Student: The Crooks relation claims to deliver an equilibrium free energy from a process driven as fast as I please. I don't see how that can follow. What is the statement, and what are its premises?

Lecturer: Drive a system through a prescribed schedule, and let P_F(W) be the probability that the work done on it is W. Drive it through the same schedule backwards, and let P_R be the distribution of the work done on it in that reverse process. The claim is that P_F(W) equals exp[β(W − ΔF)] times P_R(−W). Here β = 1/(k_B T), with k_B Boltzmann's constant and T the bath temperature, and ΔF is the equilibrium free energy at the final setting of the forward schedule minus that at its initial setting. We need four premises.

First, the system has finitely many states i, each unchanged by time reversal, and it is in contact with one bath at temperature T. The energies E(i, λ) depend on a control parameter λ whose schedule is fixed in advance. For each λ, define the free energy and the equilibrium distribution by

F(λ) = −k_B T ln Σᵢ exp[−βE(i, λ)],
π(i, λ) = exp[β(F(λ) − E(i, λ))].   (1)

Second, the dynamics is Markovian. In a short time dt the system jumps from i to j with probability r(i→j, λ) dt, whatever its earlier history. The rates are finite and are set by the present value of λ.

Third, the rates obey detailed balance at every λ:

r(i→j, λ) π(i, λ) = r(j→i, λ) π(j, λ).   (2)

Fourth, each of the two processes starts in the equilibrium distribution that belongs to its own initial value of λ.

Student: The third premise looks like cheating. Detailed balance describes equilibrium, and you are about to drive the system out of equilibrium.

Lecturer: Equation (2) is a condition on the rates. It fixes the ratio of two opposite rates by the energy difference of the two states. It does not say that the actual probabilities p(i) equal π(i, λ). When they differ, the net flow r(i→j, λ) p(i) − r(j→i, λ) p(j) need not vanish, and we shall nowhere assume that it does.

Student: Then tell me what work and heat mean for a single run, where there is nothing but a sequence of jumps.

Lecturer: Take a staircase schedule with n sudden steps, through the values λ₀, λ₁, …, λₙ. Step k takes λₖ₋₁ to λₖ. It takes no time and the rates are finite, so the state does not change during it; call that state xₖ. Between steps k and k + 1 we hold the parameter at λₖ for a time τₖ, and the state goes from xₖ to xₖ₊₁. A path is the list x = (x₁, …, xₙ), and ΔF = F(λₙ) − F(λ₀).

Work is the energy given to the system by changing λ at fixed state:

W[x] = Σₖ [E(xₖ, λₖ) − E(xₖ, λₖ₋₁)],  k = 1, …, n.   (3)

Heat is the energy given to the bath by changes of state at fixed λ:

Q[x] = Σₖ [E(xₖ, λₖ) − E(xₖ₊₁, λₖ)],  k = 1, …, n − 1.   (4)

So W is positive into the system and Q is positive into the bath. Subtract (4) from (3). The terms E(xₖ, λₖ) cancel except for k = n, and the terms E(xₖ, λₖ₋₁) cancel except for k = 1. What remains is the first law for one path:

W[x] − Q[x] = E(xₙ, λₙ) − E(x₁, λ₀).   (5)

Student: During a hold the system may jump many times. You have recorded the two ends and thrown the rest away. And (2) concerns a single jump, so why should it say anything about a whole hold?

Lecturer: The heats of successive jumps at fixed λ add up to the initial energy minus the final energy, so (4) loses nothing. Your second point needs a proof. Define the escape rate γ(i, λ) as the sum of r(i→j, λ) over all j ≠ i. Let K be the matrix with r(i→j, λ) in row j and column i, and with −γ(i, λ) on the diagonal. By the Markov premise the column of probabilities obeys dp/dt = Kp, so a hold of length τ multiplies it by exp(Kτ).

Let D be the diagonal matrix with entries π(i, λ). Then (2) reads KD = DKᵀ, where ᵀ marks the transpose. Moving D through one factor at a time gives KᵐD = D(Kᵀ)ᵐ for every power m. Summing the exponential series gives

exp(Kτ) D = D [exp(Kτ)]ᵀ.

Write Mₖ(i→j) for the entry of exp(Kτₖ) in row j and column i, taken at λₖ. It is the probability that hold k ends in j if it starts in i. The matrix equation says Mₖ(i→j) π(i, λₖ) = Mₖ(j→i) π(j, λₖ), and with (1) this becomes

Mₖ(i→j) = exp[β(E(i, λₖ) − E(j, λₖ))] Mₖ(j→i).   (6)

That holds for any length of hold and includes any number of jumps.

Student: Now you will run the film backwards. But a system that relaxes does not un-relax.

Lecturer: The reverse process runs forward in time with the same rates. What we reverse is the schedule: start at λₙ, step to λₙ₋₁, hold for τₙ₋₁, and continue until the last step takes λ₁ to λ₀. Among its possible paths is x̃ = (xₙ, …, x₁). Along x̃, the step from λₖ to λₖ₋₁ is made in state xₖ, and the hold at λₖ takes xₖ₊₁ to xₖ.

I use square brackets for probabilities of paths. By the Markov premise, the probability of a path given its starting state is a product over the holds:

P_F[x | x₁] = Πₖ Mₖ(xₖ→xₖ₊₁),
P_R[x̃ | xₙ] = Πₖ Mₖ(xₖ₊₁→xₖ),  k = 1, …, n − 1.   (7)

Apply (6) to each factor of the first product. The exponents add up to β times the sum in (4), so

P_F[x | x₁] = exp(βQ[x]) P_R[x̃ | xₙ].   (8)

This is microscopic reversibility. Given their starting states, a path that releases heat Q is more probable than its reverse by the factor exp(βQ).

Student: That contains heat and no free energy. You promised work and ΔF.

Lecturer: We have not yet used the fourth premise. It gives the unconditional probabilities

P_F[x] = π(x₁, λ₀) P_F[x | x₁],
P_R[x̃] = π(xₙ, λₙ) P_R[x̃ | xₙ].

By (1), and then by (5), the ratio of the two starting probabilities is

π(x₁, λ₀)/π(xₙ, λₙ) = exp[β(E(xₙ, λₙ) − E(x₁, λ₀) − ΔF)]
= exp[β(W[x] − Q[x] − ΔF)].   (9)

Multiply (8) by (9). The heat cancels:

P_F[x] = exp[β(W[x] − ΔF)] P_R[x̃].   (10)

Student: There is the flaw. You used π(xₙ, λₙ), but after a fast sweep the system is not in equilibrium at λₙ.

Lecturer: That factor is the probability with which the reverse process starts in xₙ. The reverse process is prepared separately, in equilibrium at λₙ. The distribution in which the forward process ends appears nowhere in (7) to (10). You may also leave the system at λₙ for as long as you like after the last forward step: λ is then fixed, no work is done, and the distribution of W is unchanged.

Student: Still, (10) compares two individual paths. Many paths share one value of the work, and their probabilities differ.

Lecturer: They differ, but the factor in (10) is the same for all of them. We need two facts. The first is that along x̃ each step is made in the same state as along x, with the two values of λ exchanged. Every term of (3) changes sign, so the work done in the reverse process is

W_R[x̃] = −W[x].   (11)

The second is that reversing a list twice restores it, so reversal pairs the forward paths one to one with the reverse paths. By (11), it pairs the forward paths of work W with the reverse paths of work −W.

Now sum (10) over all forward paths of work W. The left side is P_F(W) by definition. On the right the exponential comes out of the sum, and what is left is P_R(−W). Hence

P_F(W) = exp[β(W − ΔF)] P_R(−W).   (12)

This is the Crooks fluctuation relation. The sizes of the steps and the lengths of the holds were arbitrary, so the four premises put no limit on the speed.

Student: You proved it for a staircase. I want a smooth sweep, without being asked to trust a limit.

Lecturer: Let λ(t) be continuously differentiable over a duration θ, with energies continuously differentiable in λ and rates continuous in λ. A path x(t) now consists of states i₀, i₁, …, iₛ, with the jump from iₖ₋₁ to iₖ at time tₖ. The probability of no jump in an interval dt is 1 − γ dt, and multiplying these factors gives an exponential. Given i₀, the probability density in the jump times is therefore

exp[−∫ γ(x(t), λ(t)) dt] × Πₖ r(iₖ₋₁→iₖ, λ(tₖ)),   (13)

with the integral taken from 0 to θ and k = 1, …, s.

The reverse schedule is λ(θ − t), and the reverse path is x(θ − t). Substituting θ − t for t shows that its exponential factor is the same as in (13). Its jumps occur at the same values of λ, in the opposite direction. By (2), each forward rate is the opposite rate times exp(βq), where q = E(iₖ₋₁, λ(tₖ)) − E(iₖ, λ(tₖ)) is the heat released in that jump. The sum of these heats is Q, so (8) holds again.

The work is now W = ∫ (∂E/∂λ)(dλ/dt) dt along the path. Between jumps the energy changes at the rate given by this integrand, and at each jump it falls by q. Thus (5) holds, and with it (9) and (10). Reversal changes the sign of dλ/dt, which gives (11). Finally, the map from tₖ to θ − tₖ preserves volume in the space of jump times, so we can integrate over those times and sum over the sequences of states. We obtain (12) again, for the density of W and for any isolated values of W that carry finite probability.

Student: How do I get ΔF out of it? By looking for the point where two curves cross?

Lecturer: Plot P_F(W) together with the mirrored reverse distribution P_R(−W). By (12) they are nonzero at the same values of W, and at those values

L(W) = ln[P_F(W)/P_R(−W)] = β(W − ΔF).   (14)

The forward curve lies below the mirrored one for W < ΔF and above it for W > ΔF. If both are densities that are continuous and positive around ΔF, they cross at W = ΔF. A change of speed may change both curves, but it cannot move that crossing.

Student: A staircase has finitely many paths, so its work takes finitely many values. ΔF need not be one of them, and then there is no point at which the two probabilities are equal and nonzero.

Lecturer: In that case use the straight line (14). Take two attainable values W₁ and W₂, with logarithmic ratios L₁ and L₂. Then L₁ − L₂ = β(W₁ − W₂) and L₁ = β(W₁ − ΔF). Eliminating β gives the zero of the line:

ΔF = W₁ + (W₂ − W₁) L₁/(L₁ − L₂).   (15)

Student: You are allowing runs with W < ΔF. Doesn't that contradict the second law?

Lecturer: The second law for the mean work follows from (12). Multiply (12) by exp(−βW) and sum or integrate over W. Since P_R is normalized,

⟨exp(−βW)⟩_F = exp(−βΔF),   (16)

where the brackets denote the average over runs. This is the Jarzynski equality. Use exp(z) ≥ 1 + z with z = −β(W − ΔF). Averaging gives 1 ≥ 1 − β(⟨W⟩_F − ΔF), that is, ⟨W⟩_F ≥ ΔF. The same argument applies to the reverse process, whose free energy change is −ΔF. Together,

−⟨W⟩_R ≤ ΔF ≤ ⟨W⟩_F.   (17)

We can also bound the runs that worry you. For ζ > 0, sum (12) over W ≤ ΔF − ζ. The exponential is at most exp(−βζ) there, and the reverse probabilities add up to at most 1, so

Prob_F(W ≤ ΔF − ζ) ≤ exp(−βζ).   (18)

Student: Show me a case in which both distributions are computed without using (12).

Lecturer: Take a model of a charge trap in an SiO₂ gate oxide. It has two nondegenerate states, empty (x = 0) and occupied (x = 1). It exchanges an electron with a channel in equilibrium at temperature T and fixed chemical potential μ. The gate shifts the trap level, and our control parameter is ε, the level energy measured from μ. We set E(x, ε) = xε.

Student: That bath supplies particles as well as energy. Is (4) still the heat?

Lecturer: Yes, because ε is measured from μ. The heat received by the bath is its change of energy minus μ times its change of electron number. On capture it loses the energy ε + μ and one electron, so it receives the heat −(ε + μ) + μ = −ε. On emission it receives +ε. Both agree with (4). With this choice of energy, the F of (1) is the grand potential of the trap:

F(ε) = −k_B T ln[1 + exp(−βε)].   (19)

The equilibrium occupation is f(ε) = 1/[1 + exp(βε)]. For the rates we assume

r(0→1, ε) = Γ f(ε),  r(1→0, ε) = Γ [1 − f(ε)],   (20)

with a constant Γ. Both sides of (2) then equal Γf(1 − f), so detailed balance holds. The occupation probability p obeys dp/dt = Γf(1 − p) − Γ(1 − f)p = Γ(f − p), and a hold of length τ turns p into f + (p − f) exp(−Γτ).

Use n equal steps, εₖ = ε₀ + kδ, and equal holds τ. Write fₖ = f(εₖ) and b = 1 − exp(−Γτ). Starting hold k with p = 0 gives the probability cₖ that an empty trap ends it occupied. Starting with p = 1 gives the probability dₖ that an occupied trap ends it empty:

cₖ = b fₖ,  dₖ = b(1 − fₖ).   (21)

By (3), a step costs δ if the trap is occupied and nothing if it is empty. So W = mδ, where m counts the steps made with the trap occupied. In the reverse process the same count gives the work −mδ.

Student: Then I need the distribution of m. The occupations at successive steps are correlated, so I can't treat the steps as independent trials.

Lecturer: Carry the state along with the count. Let uₖ(m) be the probability that the trap is empty at step k and that the count, including that step, is m. Let vₖ(m) be the same for an occupied trap. Start with u₁(0) = 1 − f₀ and v₁(1) = f₀, all other entries being zero. One hold and the following step give

uₖ₊₁(m) = (1 − cₖ) uₖ(m) + dₖ vₖ(m),
vₖ₊₁(m + 1) = cₖ uₖ(m) + (1 − dₖ) vₖ(m),   (22)

with vₖ₊₁(0) = 0. At the end, P_F(mδ) = uₙ(m) + vₙ(m). For P_R(−mδ), start with fₙ in place of f₀ and take the holds in the order n − 1, …, 1. Neither (12) nor ΔF enters this calculation.

You can do m = 0 by hand. The trap must be empty at every step, so P_F(0) = (1 − f₀) Πₖ(1 − cₖ) and P_R(0) = (1 − fₙ) Πₖ(1 − cₖ). The products cancel in the ratio. Since (19) gives 1 − f = exp(βF), the ratio is exp(−βΔF), as (12) requires.

Student: If the rates cancel like that, could I drop the equilibrium start as well?

Lecturer: No. Start the forward process with the trap certainly occupied. The first step then costs δ, so P_F(0) = 0, while P_R(0) is unchanged and positive. That contradicts (12), so the fourth premise cannot simply be dropped.

Student: Then keep it, and give me numbers for a sweep that the trap cannot follow.

Lecturer: Take T = 300 K, so that k_B T = 25.9 meV. Assume a starting level ε₀ = −40 meV and a rate constant Γ = 10 s⁻¹; the results belong to this model trap. Apply n = 5 steps of δ = 30 meV, separated by holds of τ = 0.1 s. The level ends at εₙ = 110 meV, and (19) gives

ΔF = F(εₙ) − F(ε₀) = 44.62 meV.

The occupation probability starts at 0.825. At the last step it is 0.118, above the final equilibrium value of 0.0140, so the forward process ends out of equilibrium. The recursion (22) gives the two probability columns below, and L is the logarithm of their ratio. The last column is calculated separately from ΔF.

m    W in meV    P_F(W)    P_R(−W)    L(W)    β(W − ΔF)
0    0    0.07839    0.44045    -1.726    -1.726
1    30    0.19476    0.34290    -0.566    -0.566
2    60    0.30382    0.16761    0.595    0.595
3    90    0.23940    0.04138    1.755    1.755
4    120    0.12201    0.00661    2.916    2.916
5    150    0.06163    0.00105    4.076    4.076

Student: The last two columns agree in every row. But the rows m = 0 and m = 1 have W < ΔF, and together they have probability 0.273.

Lecturer: That respects (18). With ζ = ΔF − δ = 14.6 meV, the bound is 0.568. The means respect (17): the table gives ⟨W⟩_F = 69.5 meV and −⟨W⟩_R = 25.0 meV, one on each side of ΔF. On average the forward sweep costs 24.9 meV more than the free energy change.

Student: So the two means merely bracket ΔF. The distributions change order between m = 1 and m = 2, and (15) should locate it within that interval.

Lecturer: Put W₁ = δ and W₂ = 2δ, with L₁ = −0.5657 and L₂ = 0.5948. Equation (15) places the zero of the logarithmic ratio at 44.62 meV. This is the equilibrium ΔF of (19), recovered from the work distributions of two processes that are driven out of equilibrium.

Does that answer depend on how fast we sweep? The plot shows the two mean works and the zero given by (15) against the hold time τ, with T, ε₀, Γ, n and δ kept as above. As the holds shorten, ⟨W⟩_F rises toward 124 meV and −⟨W⟩_R falls toward 2.1 meV, but the zero stays at ΔF = 44.62 meV at every speed.

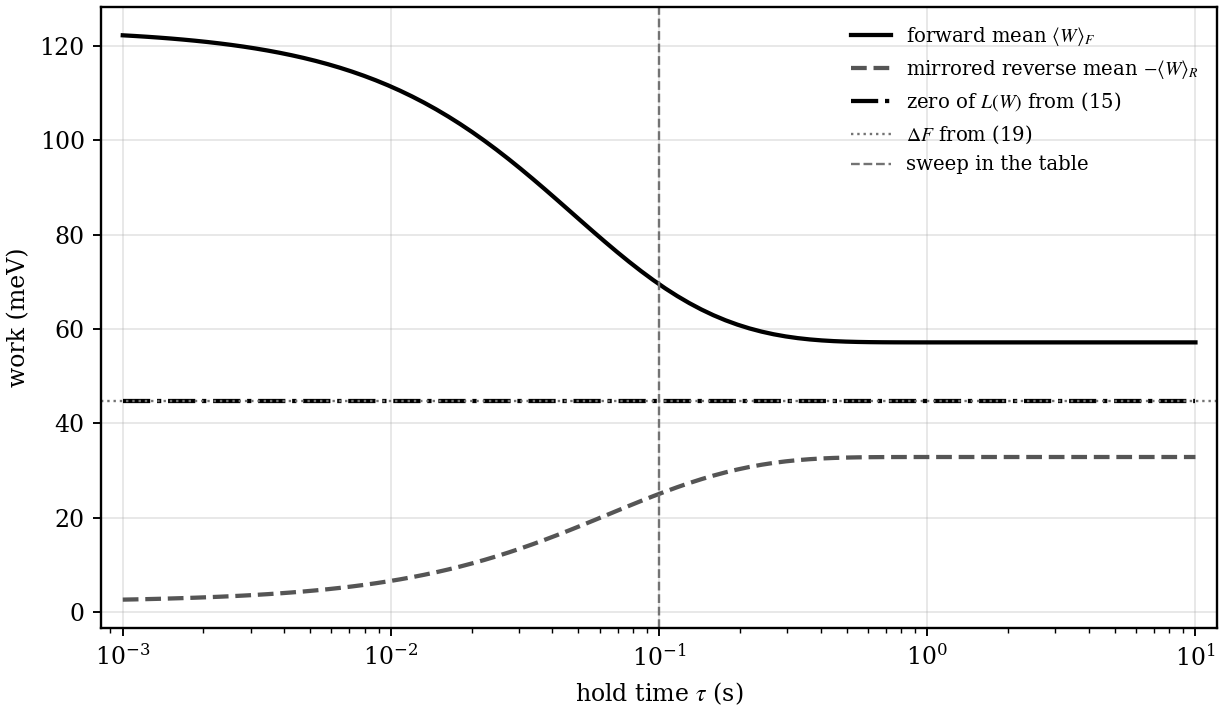

